# Bloch–Messiah reduction of a four-tooth frequency comb

A linear transformation of bosonic modes that preserves their commutators factors into a lossless interferometer, a set of independent single-mode squeezers and a second interferometer. This is the Bloch–Messiah reduction. We prove it, then construct all three factors in closed form for four teeth of a synchronously pumped parametric oscillator. The squeezing parameters give the effective number of modes in each of the oscillator's twin beams, and with it the intensity correlation of one beam.

## The general statement

Take $L$ modes with $[a_j,a_k^\dagger]=\delta_{jk}$ and $[a_j,a_k]=0$. The symbol $a$ is the column of annihilation operators and $a^\dagger$ is the column of creation operators. On a matrix, $\dagger$, $T$ and $*$ denote the Hermitian conjugate, the transpose and the complex conjugate. A Gaussian unitary without displacement produces the output modes

$$b=Aa+Ba^\dagger .$$

Since $[b_j,b_k^\dagger]=(AA^\dagger-BB^\dagger)_{jk}$ and $[b_j,b_k]=(AB^T-BA^T)_{jk}$, preserving the commutators means

$$AA^\dagger-BB^\dagger=1,\qquad AB^T=BA^T. \tag{1}$$

**Theorem.** If (1) holds, there are unitary matrices $U$, $V$ and a diagonal matrix $r$ with entries $r_k\ge0$ such that

$$A=U\cosh r\,V^\dagger,\qquad B=U\sinh r\,V^T. \tag{2}$$

**Proof.**

1. The matrix $AA^\dagger=1+BB^\dagger$ is positive definite, so $A$ is invertible. By the second condition in (1), $Z=A^{-1}B$ is symmetric.
2. Takagi's theorem states that a complex symmetric matrix can be written $Z=VtV^T$, with $V$ unitary and $t$ diagonal and non-negative.
3. The first condition becomes $A(1-ZZ^\dagger)A^\dagger=1$. Hence $1-ZZ^\dagger=V(1-t^2)V^\dagger$ is positive definite, every $t_k$ is below 1, and we can set $t=\tanh r$.
4. The same condition now says that $U=AV(\cosh r)^{-1}$ obeys $UU^\dagger=1$. This gives $A=U\cosh r\,V^\dagger$, and $B=AZ=U\sinh r\,V^T$.

Equation (2) describes three successive operations:

$$v=V^\dagger a,\qquad d_k=v_k\cosh r_k+v_k^\dagger\sinh r_k,\qquad b=Ud .$$

The first and last conserve photon number and are the interferometers. The middle one acts on each mode separately. With quadratures $x=d+d^\dagger$ and $p=-i(d-d^\dagger)$, the vacuum has variance 1. For vacuum input, mode $d_k$ has variances $e^{2r_k}$ in $x$ and $e^{-2r_k}$ in $p$, and its mean photon number is $n_k=\sinh^2r_k$. We quote squeezing in decibels as $10\log_{10}e^{2r_k}$.

The $n_k$ are the eigenvalues of $BB^\dagger$, so the $r_k$ are unique up to their order. The interferometers have some freedom: if $O$ is real, orthogonal and commutes with $r$, then $UO$ and $VO$ satisfy (2) as well.

## The model

A beam needs at least two modes for its effective mode number to differ from 1. The smallest twin-beam model with this property therefore has two signal modes and two idler modes. We place them in a model nitride ring resonator with an assumed second-order nonlinearity. Every result below belongs to this model and describes no particular material. The premises are these:

- **Comb.** The teeth lie at $\omega_n=\omega_0+n\Omega$. The centre wavelength is 795 nm and the assumed spacing $\Omega/2\pi$ is 200 GHz.
- **Modes.** The ring supports four teeth. The signal teeth $s_1,s_2$ have $n=m,\,m+1$ and the idler teeth $i_1,i_2$ have $n=-m,\,-(m+1)$, with an assumed $m$ of 10.
- **Pump.** The pump is classical, undepleted and synchronous, with period $2\pi/\Omega$. It has two teeth, at $2\omega_0$ (397.5 nm) and at $2\omega_0+\Omega$.
- **Resonator.** Each resonance lies $\gamma\Delta$ above its tooth. Its amplitude decays at the rate $\gamma$ into one waveguide, treated as a Markovian reservoir, and there is no other loss.
- **Input.** The waveguide delivers vacuum at the four teeth.

In the rotating-wave approximation, two teeth are coupled when their frequencies add up to that of a pump tooth. The first pump tooth couples $s_1$ to $i_1$ and $s_2$ to $i_2$, with a common strength $\gamma g_0$. The second couples $s_2$ to $i_1$ with strength $\gamma g_1$. We take $g_0>0$ and $g_1\ge0$, each proportional to its pump amplitude.

Order the intracavity operators $c$ as $(s_1,s_2,i_1,i_2)$ and let each rotate at its tooth frequency. The Hamiltonian is

$$H=\hbar\gamma\Delta\sum_jc_j^\dagger c_j+\frac{i\hbar\gamma}{2}\sum_{jk}G_{jk}\left(c_j^\dagger c_k^\dagger-c_jc_k\right),$$

$$G=\begin{pmatrix}0&J\\J^T&0\end{pmatrix},\qquad J=\begin{pmatrix}g_0&0\\g_1&g_0\end{pmatrix}.$$

The quantum Langevin equation and the input–output relation read

$$\dot c=-\gamma(1+i\Delta)c+\gamma Gc^\dagger+\sqrt{2\gamma}\,a(t),\qquad b(t)=\sqrt{2\gamma}\,c-a(t), \tag{3}$$

with $[a_j(t),a_k^\dagger(t')]=\delta_{jk}\,\delta(t-t')$.

## Solution in closed form

### Factorising the coupling

The matrix $JJ^T$ has trace $2g_0^2+g_1^2$ and determinant $g_0^4$. The singular values of $J$ are therefore

$$\sigma_\pm=\sqrt{g_0^2+g_1^2/4}\pm g_1/2 ,$$

which obey $\sigma_+\sigma_-=g_0^2$ and $\sigma_+-\sigma_-=g_1$. Define an angle by $\tan\alpha=g_0/\sigma_+$. Multiplying out with these two relations confirms that $J=P\,\mathrm{diag}(\sigma_+,\sigma_-)\,Q^T$, where

$$P=\begin{pmatrix}\sin\alpha&-\cos\alpha\\\cos\alpha&\sin\alpha\end{pmatrix},\qquad Q=\begin{pmatrix}\cos\alpha&-\sin\alpha\\\sin\alpha&\cos\alpha\end{pmatrix}.$$

The Takagi factorisation of the full coupling matrix is then

$$G=W\Sigma W^T,\qquad W=\frac1{\sqrt2}\begin{pmatrix}P&iP\\Q&-iQ\end{pmatrix}, \tag{4}$$

with $\Sigma=\mathrm{diag}(\sigma_+,\sigma_-,\sigma_+,\sigma_-)$ and $W$ unitary. The factors $\pm i$ make the diagonal blocks of the product cancel and the off-diagonal blocks add. Each singular value of $J$ occurs twice in $\Sigma$.

In the basis $W^\dagger c$, equation (3) separates into four single-mode equations with growth rates $\gamma\left(-1\pm\sqrt{\sigma_k^2-\Delta^2}\right)$. All rates have a negative real part when

$$\sigma_+^2<\Lambda,\qquad \Lambda=1+\Delta^2 .$$

Equality marks the oscillation threshold, and we work below it.

### The matrices A and B

To obtain discrete modes, take a smooth real envelope $f(t)$ of fixed shape and duration $\tau$, with $\int f^2dt=1$. Define $a_j=\int f(t)\,a_j(t)\,dt$, and treat $b_j$ and $c_j$ in the same way. These $a_j$ have the commutators assumed in the theorem. All photon numbers below count photons in this one wave packet per tooth.

We take the limit $\tau\to\infty$ at fixed pump strength. The average of $\dot c$ is $-\int\dot f\,c\,dt$, which carries an extra factor $1/\tau$ and drops out. Equation (3) becomes

$$(1+i\Delta)c-Gc^\dagger=\sqrt{2/\gamma}\;a. \tag{5}$$

Multiply (5) by $1-i\Delta$ and add $G$ times the corresponding equation for $c^\dagger$. This eliminates $c^\dagger$ and leaves

$$(\Lambda-G^2)\,c=\sqrt{2/\gamma}\,\left[(1-i\Delta)a+Ga^\dagger\right].$$

Inserting the result into $b=\sqrt{2\gamma}\,c-a$ gives

$$A=\frac{(1-i\Delta)^2+G^2}{\Lambda-G^2},\qquad B=\frac{2G}{\Lambda-G^2}. \tag{6}$$

The fractions are unambiguous because functions of $G$ commute. Both matrices are symmetric, so the second condition in (1) holds. The first follows from the identity

$$\left|(1-i\Delta)^2+\sigma^2\right|^2-4\sigma^2=(\Lambda-\sigma^2)^2, \tag{7}$$

applied to each real eigenvalue $\sigma$ of $G$.

Since $A$ is even in $G$, it connects signal with signal and idler with idler. Since $B$ is odd in $G$, it connects signal with idler. Its signal–idler block is

$$B_{si}=\frac{2}{(\Lambda-g_0^2)^2-\Lambda g_1^2}\begin{pmatrix}g_0(\Lambda-g_0^2)&g_0^2g_1\\\Lambda g_1&g_0(\Lambda-g_0^2)\end{pmatrix}.$$

For $g_1>0$ the upper right entry links $s_1$ to $i_2$, although no pump tooth couples them directly. Its factor $g_0^2g_1$ is the product of the couplings along the chain $s_1,i_1,s_2,i_2$.

### The three factors

Because $G$ is real, $G^2=GG^*=W\Sigma^2W^\dagger$. Equation (6) thus takes the form

$$A=W\,\frac{(1-i\Delta)^2+\Sigma^2}{\Lambda-\Sigma^2}\,W^\dagger,\qquad B=W\,\frac{2\Sigma}{\Lambda-\Sigma^2}\,W^T .$$

By (7), the diagonal entries of the two middle factors can be written $e^{i\theta_k}\cosh r_k$ and $\sinh r_k$, with

$$\sinh r_k=\frac{2\sigma_k}{\Lambda-\sigma_k^2},\qquad \theta_k=\arg\left[(1-i\Delta)^2+\sigma_k^2\right]. \tag{8}$$

Collect these into diagonal matrices $r$ and $\theta$, ordered like $\Sigma$, and share each phase equally between the two sides:

$$U=We^{i\theta/2},\qquad V=We^{-i\theta/2}. \tag{9}$$

The half phases add in $U\cosh r\,V^\dagger$ and cancel in $U\sinh r\,V^T$. Equations (8) and (9) are therefore the reduction (2) of the model. They also give $A^{-1}B=V\tanh r\,V^T$, the factorisation used in step 2 of the proof.

On resonance, $\theta=0$ and $U=V$. Off resonance the two interferometers must differ: $U=V$ would make $A$ Hermitian, whereas (6) gives $A-A^\dagger=-4i\Delta(\Lambda-G^2)^{-1}$.

To read off the squeezed modes, define the *Schmidt modes* $S=P^T(b_{s_1},b_{s_2})^T$ and $I=Q^T(b_{i_1},b_{i_2})^T$, with components labelled $k=\pm$. The four components of $d=U^\dagger b$ are

$$e^{-i\theta_k/2}\,\frac{S_k+I_k}{\sqrt2}\qquad\text{and}\qquad -ie^{-i\theta_k/2}\,\frac{S_k-I_k}{\sqrt2}.$$

The output interferometer thus shifts the phases, combines two equally squeezed modes on a balanced beam splitter to form each pair $(S_k,I_k)$, and distributes the pairs over the teeth through $P$ and $Q$.

## Numbers

Assume $g_0$ = 0.4, $g_1$ = 0.2 and $\Delta$ = 0.5. The pump power is then a fraction $\eta=\sigma_+^2/\Lambda$ = 0.210 of its threshold value. The mixing angle $\alpha$ is 0.663 rad, so $\sin\alpha$ = 0.615 and $\cos\alpha$ = 0.788.

| Quantity | $k=+$ | $k=-$ |
|---|---|---|
| Singular value $\sigma_k$ | 0.512 | 0.312 |
| Squeezing parameter $r_k$ | 0.908 | 0.518 |
| Phase $\theta_k$ (rad) | −0.779 | −0.868 |
| Photon number $n_k$ | 1.08 | 0.294 |
| Squeezed variance $e^{-2r_k}$ | 0.1628 | 0.3546 |
| Squeezing (dB) | 7.88 | 4.50 |

These values can be checked without using $W$. Splitting (5) into quadratures gives the real $8\times8$ map from the input column $(x,p)$ to the output column:

$$\mathcal T=2\begin{pmatrix}1-G&-\Delta\\\Delta&1+G\end{pmatrix}^{-1}-1 .$$

Interferometers act on quadratures as orthogonal matrices, so the theorem predicts the eigenvalues $e^{\pm2r_k}$ for $\mathcal T\mathcal T^T$. Numerical diagonalisation gives 0.1628, 0.3546, 2.820 and 6.143, each twice. They are the two squeezed variances of the table and their reciprocals.

The individual teeth are described by the vacuum moments

$$\mathcal N_{jk}=\langle b_j^\dagger b_k\rangle=(B^*B^T)_{jk},\qquad \mathcal M_{jk}=\langle b_jb_k\rangle=(AB^T)_{jk}.$$

The signal–signal and idler–idler blocks of $\mathcal M$ vanish. Every quadrature of a single tooth therefore has the variance $1+2\mathcal N_{jj}$.

| Tooth | Wavelength (nm) | Photons $\mathcal N_{jj}$ | Variance |
|---|---|---|---|
| $s_1$ | 790.8 | 0.590 | 2.18 |
| $s_2$ | 790.4 | 0.780 | 2.56 |
| $i_1$ | 799.2 | 0.780 | 2.56 |
| $i_2$ | 799.7 | 0.590 | 2.18 |

Each tooth is noisier than vacuum, while the four combinations $d_k$ of the same teeth are squeezed.

## Twin beams and the Schmidt number

### Counting photons in the model

In the Schmidt modes, the transformation (6) separates into two independent pairs:

$$S_k=e^{i\theta_k}\cosh r_k\,S_k^{\rm in}+\sinh r_k\,I_k^{{\rm in}\,\dagger},$$

together with the same equation with $S$ and $I$ exchanged. Inverting gives $S_k^{\rm in}=e^{-i\theta_k}\cosh r_k\,S_k-\sinh r_k\,I_k^\dagger$. The state is annihilated by this operator and by its idler counterpart, so in the output number basis each pair is in the state

$$|\psi_k\rangle=\frac1{\cosh r_k}\sum_{\ell=0}^\infty\left(e^{i\theta_k}\tanh r_k\right)^\ell|\ell,\ell\rangle .$$

Tracing out the idler leaves the thermal distribution $(1-w_k)w_k^\ell$, with $w_k=\tanh^2r_k$ and mean $n_k$.

Let a detector count the photons of both signal teeth without distinguishing them. Its count $\ell$ is the sum of two independent thermal counts. For $w_+\ne w_-$ their convolution is

$$\Pr(\ell)=(1-w_+)(1-w_-)\,\frac{w_+^{\ell+1}-w_-^{\ell+1}}{w_+-w_-}. \tag{10}$$

The generating function is the product of the two thermal ones:

$$\langle z^\ell\rangle=\prod_{k=\pm}\frac1{1+n_k(1-z)} .$$

Its first two derivatives at $z=1$ give the mean $N=n_++n_-$ and the factorial moment $\langle\ell(\ell-1)\rangle=N^2+n_+^2+n_-^2$. The marginal correlation $g^{(2)}=\langle\ell(\ell-1)\rangle/N^2$ is therefore

$$g^{(2)}=1+\frac1K,\qquad K=\frac{\left(\sum_k\sinh^2r_k\right)^2}{\sum_k\sinh^4r_k}, \tag{11}$$

where **the sums count each signal–idler pair once**. The Schmidt number $K$ is the effective number of modes in one beam: it equals the number of pairs when they are equally populated.

At our operating point $N$ = 1.37, $K$ = 1.508 and $g^{(2)}$ = 1.663. Summing the distribution (10) numerically gives $g^{(2)}$ = 1.663 as well.

### Any number of pairs

Now take equal, arbitrary numbers of signal and idler modes with vacuum input. Define twin beams by the block structure found above: $A$ is block diagonal and $B$ is block off-diagonal. Then $Z=A^{-1}B$ has the same block form as $G$, with some complex matrix $Y$ in place of $J$.

The singular value decomposition of $Y$ supplies unitary matrices $P$ and $Q$, and the construction (4) applies to $Z$ unchanged. Each singular value $\tanh r_k$ of $Y$ therefore occurs twice in the Bloch–Messiah spectrum.

For the signal block $A_s$, step 3 of the proof reads $A_s(1-YY^\dagger)A_s^\dagger=1$. The squared singular values of $A_s$ are thus $\cosh^2r_k$. The signal block of $BB^\dagger$ equals $A_sA_s^\dagger-1$ and has the eigenvalues $\sinh^2r_k$, one for each pair. Its complex conjugate, the signal block of $\mathcal N$, has the same eigenvalues.

The output is a Gaussian state of zero mean, so Wick's theorem applies to $\langle b_j^\dagger b_k^\dagger b_kb_j\rangle$. Summing over any set of detected modes gives

$$g^{(2)}=1+\frac{\operatorname{tr}\mathcal N^2+\sum_{jk}|\mathcal M_{jk}|^2}{(\operatorname{tr}\mathcal N)^2}, \tag{12}$$

with $\mathcal N$ and $\mathcal M$ restricted to that set. On the signal beam $\mathcal M$ vanishes, and (12) reduces to (11) for any number of pairs.

### What the detector collects

Equation (12) has four further consequences.

- **One tooth.** Here $\mathcal N$ is a single number and $\mathcal M=0$, so $g^{(2)}=2$.
- **One beam.** The correlation includes the coherence between teeth, which in the model is $\mathcal N_{s_1s_2}=(n_+-n_-)\sin\alpha\cos\alpha$ = 0.380. Omitting it, by putting the tooth populations in place of the $n_k$, would give the larger mode number 1.96.
- **Both beams.** Now $\operatorname{tr}\mathcal N=2N$, $\operatorname{tr}\mathcal N^2=2\sum_kn_k^2$ and $\sum|\mathcal M_{jk}|^2=2\sum_kn_k(n_k+1)$. The correlation becomes $1+1/K+1/(2N)$, which is 2.028 in the model.
- **Uniform loss.** A beam splitter that transmits the same fraction of every detected mode and admits vacuum multiplies $\mathcal N$ and $\mathcal M$ by that fraction. It leaves $g^{(2)}$ unchanged.

## Dependence on pump power

Scale both pump teeth together. This keeps $P$, $Q$ and $\kappa=(\sigma_-/\sigma_+)^2$ fixed, with $\kappa$ = 0.372 for our couplings. In terms of the threshold fraction $\eta$, equation (8) gives

$$n_+=\frac{4\eta}{\Lambda(1-\eta)^2},\qquad n_-=\frac{4\kappa\eta}{\Lambda(1-\kappa\eta)^2},$$

and hence

$$K=1+\frac{2\rho}{1+\rho^2},\qquad \rho=\frac{n_-}{n_+}=\kappa\left(\frac{1-\eta}{1-\kappa\eta}\right)^2 .$$

A single pump tooth has $g_1=0$ and $\kappa=1$, so $K=2$ at every power below threshold. For $\kappa<1$, the ratio $\rho$ falls steadily with $\eta$. The Schmidt number then falls from its weak-pump value $(1+\kappa)^2/(1+\kappa^2)$ to 1 at threshold.

| $\eta$ | $N$ | $K$ | Marginal $g^{(2)}$ |
|---|---|---|---|
| $\to0$ | $\to0$ | 1.653 | 1.605 |
| 0.05 | 0.239 | 1.621 | 1.617 |
| 0.210 | 1.37 | 1.508 | 1.663 |
| 0.5 | 7.30 | 1.275 | 1.784 |
| 0.9 | 290 | 1.017 | 1.983 |

The Schmidt modes are the same in every row. The fall of $K$ comes from the growing share of the photons held by the stronger pair.

Scaling both pump teeth together gives $K=1+2\rho/(1+\rho^2)$, plotted here against $\eta$ for four fixed ratios $g_1/g_0$, each of which sets $\kappa$. A single pump tooth keeps $K=2$, while for our couplings, $g_1/g_0=1/2$, the Schmidt number falls from 1.653 to 1. With a weaker second tooth $K$ stays near 2 up to higher power, but still reaches 1 at threshold.

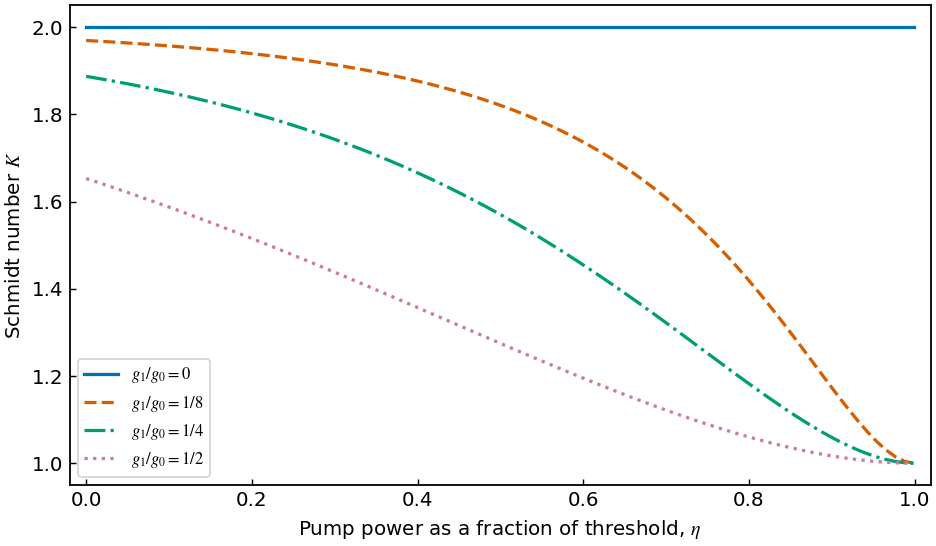

## The model beside the theorem

| | General statement | Four-tooth model |
|---|---|---|
| Premise | Conditions (1) | Below threshold, lossless, $\tau\to\infty$ |
| Matrix to factorise | $Z=A^{-1}B$ | $G$, since $A$ and $B$ are functions of it |
| Input interferometer | $V^\dagger$, from $Z=V\tanh r\,V^T$ | $e^{i\theta/2}W^\dagger$ |
| Output interferometer | $U=AV(\cosh r)^{-1}$ | $We^{i\theta/2}$ |
| Twin-beam spectrum | Each $r_k$ twice | $r_+,r_-,r_+,r_-$ |
| Marginal $g^{(2)}$ | $1+1/K$ for twin beams with vacuum input | Between $3/2$ and 2 |

With two pairs, the relation between photon statistics and squeezing can be inverted. From $n_++n_-=N$ and $n_+^2+n_-^2=N^2/K$ we obtain

$$\sinh^2r_\pm=\frac N2\left(1\pm\sqrt{2g^{(2)}-3}\right).$$

The mean photon number and the correlation of the signal beam, taken before any loss, thus determine all four squeezing parameters of the model.